# Film balance on a nitride cap corner at 50°

## The problem I set myself

A silicon nitride cap sits in a C$_5$F$_8$/O$_2$/Ar plasma during a self-aligned contact etch. Its top is flat and its corner carries a facet tilted by $\theta_2=$ 50°. I want to know from film measurements whether the fluorocarbon film protects the top while it fails on the facet, and at which tilt protection ends.

Three nitride pads start with the same fluorocarbon film, 40 nm thick, and are exposed for 60 s. The thickness changes $\Delta_j$ below are made up for this exercise and rounded to one decimal. They are measured along the local surface normal, and growth is positive.

| Pad | Tilt | Film change |
|---|---|---|
| 0 | 0° | $\Delta_0=$ +15.0 nm |
| 1 | 36.7° | $\Delta_1=$ +1.3 nm |
| 2 | 50° | $\Delta_2=$ −16.5 nm |

Each change has an independent standard error $\sigma=$ 0.1 nm, rounding included. I treat the tilts as free of error. The middle tilt is set by $\cos^2\theta_1=\cos\theta_2$; the table shows it rounded.

**Wanted:** the film deposited, the film removed at normal incidence, the exponent of the angular yield, and the tilt at which the film balance vanishes, all with standard errors.

## The model

My premises are these:

- Neutrals arrive with the same flux $\Gamma_n$ per unit of surface at every tilt, and each deposits $s$ film atoms on average.
- Ions arrive in a parallel beam along the normal of the flat top, with flux $\Gamma_i$ per unit area across the beam.
- Each ion removes $Y_0(\cos\theta)^{-m}$ film atoms, with $m>1$. All tilts used lie below the yield maximum.
- Both processes are steady and independent of film thickness. Shadowing and redeposition are left out.

A tilted surface intercepts the ion flux $\Gamma_i\cos\theta$ per unit of its own area. Removal per unit of surface therefore goes as $\cos\theta\,(\cos\theta)^{-m}=(\cos\theta)^{1-m}$. With film atom density $n$ and exposure time $t$, I define

$$D=\frac{s\Gamma_n t}{n},\qquad B=\frac{Y_0\Gamma_i t}{n},$$

so that

$$\Delta(\theta)=D-B(\cos\theta)^{1-m}.$$

With $r=D/B=s\Gamma_n/(Y_0\Gamma_i)$, the flat film grows when $r>1$, and the facet film shrinks when $r<(\cos\theta_2)^{1-m}$. Selective loss on the facet thus requires

$$1<r<(\cos\theta_2)^{1-m}.$$

## Inversion

The choice of $\theta_1$ now pays off. Let $x=(\cos\theta_1)^{1-m}$. Then $(\cos\theta_2)^{1-m}=x^2$, and the three data are

$$\Delta_0=D-B,\qquad \Delta_1=D-Bx,\qquad \Delta_2=D-Bx^2.$$

Successive differences are $B(x-1)$ and $Bx(x-1)$. Their quotient gives $x$, and the rest follows:

$$x=\frac{\Delta_1-\Delta_2}{\Delta_0-\Delta_1},\qquad B=\frac{\Delta_0-\Delta_1}{x-1},\qquad D=\Delta_0+B,$$

$$m=1+\frac{\ln x}{u},\qquad u=-\ln\cos\theta_1=-\tfrac12\ln\cos\theta_2.$$

My data give $x=$ 1.299, which exceeds 1 as $m>1$ demands. Each step has one solution, so the three data fix the three parameters.

The balance vanishes at $\theta_c$, where $(\cos\theta_c)^{1-m}=r$. Writing $\tau=\ln r/\ln x$, I get

$$\cos\theta_c=r^{-1/(m-1)}=e^{-u\tau}.$$

Because $(\cos\theta)^{1-m}$ rises with tilt, the film grows below $\theta_c$ and shrinks above it.

## How the data errors carry through

I work to first order in the errors. With $a=\Delta_0-\Delta_1$, the derivatives with respect to $(\Delta_0,\Delta_1,\Delta_2)$ are

$$\nabla x=\frac{(-x,\;1+x,\;-1)}{a},$$

$$\nabla B=\frac{(2x-1,\;-2x,\;1)}{(x-1)^2},\qquad
\nabla D=\frac{(x^2,\;-2x,\;1)}{(x-1)^2}.$$

Adding the squares of the components gives

$$\sigma_m=\frac{\sigma\sqrt{2(1+x+x^2)}}{a\,x\,u},$$

$$\sigma_B=\frac{\sigma\sqrt{8x^2-4x+2}}{(x-1)^2},\qquad
\sigma_D=\frac{\sigma\sqrt{x^4+4x^2+1}}{(x-1)^2}.$$

The factor $(x-1)^{-2}$ is what hurts: $B$ and $D$ come from the curvature of three points. As a check on the linear step, I raise $\Delta_1$ by one standard error and solve again. $B$ falls by 2.76 nm, against 2.90 nm from the derivative.

For the ratio and the critical tilt I keep the shared errors:

$$\nabla r=\frac{\nabla D-r\nabla B}{B},\qquad
\nabla\tau=\frac{1}{\ln x}\left(\frac{\nabla r}{r}-\tau\frac{\nabla x}{x}\right).$$

Differentiating $\cos\theta_c=e^{-u\tau}$ gives $d\theta_c=u\cot\theta_c\,d\tau$, hence

$$\sigma_{\theta_c}=\sigma\,u\cot\theta_c\,|\nabla\tau|,$$

in radians.

## Results

| Quantity | Value | Standard error |
|---|---|---|
| Deposited film $D$ | 60.8 nm | 3.6 nm |
| Film removed at normal incidence $B$ | 45.8 nm | 3.6 nm |
| Yield exponent $m$ | 2.18 | 0.07 |
| Ratio $r$ | 1.328 | 0.025 |
| Critical tilt $\theta_c$ | 38.1° | 0.1° |

Divided by the exposure time, $D$ and $B$ correspond to 1.01 nm/s and 0.763 nm/s. The data do not separate $s$, $\Gamma_n$, $Y_0$, $\Gamma_i$ and $n$, since these enter through $D$ and $B$ alone.

The upper bound of the window is $x^2=$ 1.688, so $r$ lies inside it. The facet film shrinks while the flat film grows.

The film change $\Delta(\theta)$ after 60 s is plotted against tilt, with $D$, $B$ and $m$ held at the values in the table; the points are the three pads, which the curve meets by construction. It falls slowly at small tilt and ever more steeply towards the facet, crossing zero at $\theta_c=$ 38.1°, just beyond the middle pad.

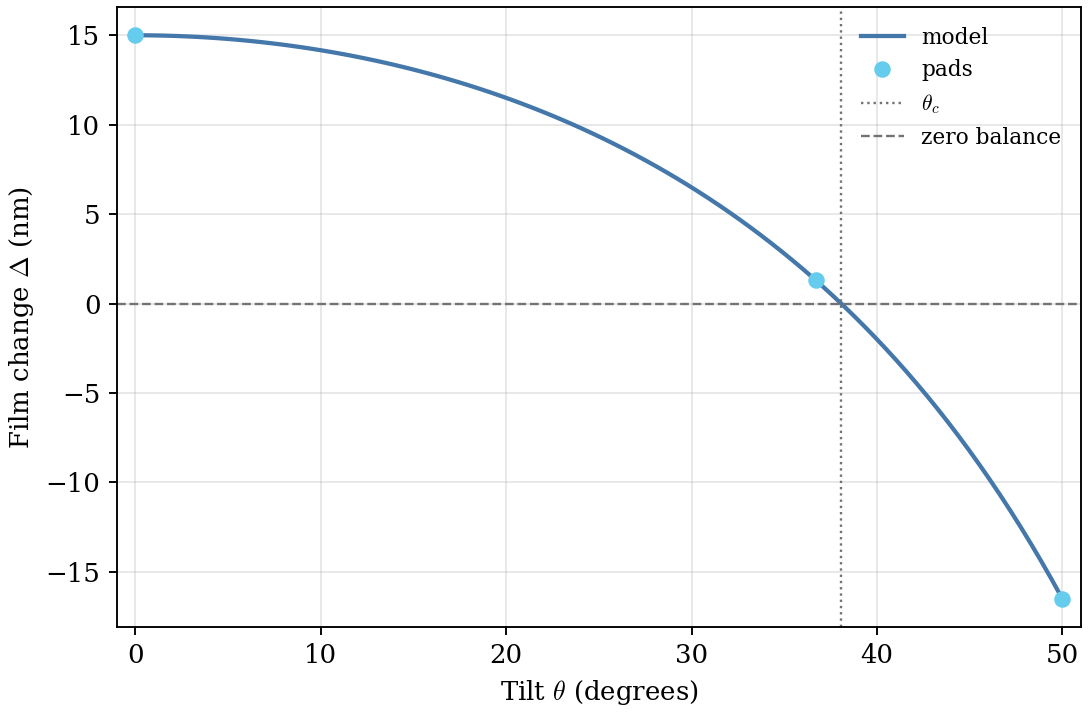

## What the errors tell me

**The verdict is firmer than the parameters.** The model gives $\Delta_0=B(r-1)$ and $\Delta_2=B(r-x^2)$. With $B>0$, the window condition is the same as $\Delta_0>0>\Delta_2$. Both data lie more than 100 standard errors from zero, so the amplified errors of $B$ and $D$ do not blur the decision.

**The critical tilt is also well fixed.** Had I combined the errors of $r$ and $x$ as if they were independent, I would have obtained 1.6° for $\sigma_{\theta_c}$, more than ten times the correct propagation. The cancellation has a plain origin. From the definitions,

$$d\tau=\frac{dD-r\,dB-D\tau\,dx/x}{D\ln x}.$$

If $\theta_c$ coincided with $\theta_1$, then $\tau=1$ and $r=x$, and the numerator would become $dD-x\,dB-B\,dx=d\Delta_1$. The error of one film change would then set the error of the tilt, without the curvature factor. Here $\tau=$ 1.08, so I am close to that case.

**Protecting the facet has a price on the flat.** At fixed $B$ and $m$, the facet balance reaches zero when $D$ rises by $-\Delta_2=$ 16.5 nm per exposure, or 27 % of its present value. The flat film would then grow by $\Delta_0-\Delta_2=$ 31.5 nm in the same time. Below that deposition, a corner facet that receives the same fluxes as pad 2 keeps losing film. At the present setting it loses 0.275 nm/s, and a film of thickness $h$ on it is gone after $h$ divided by this rate.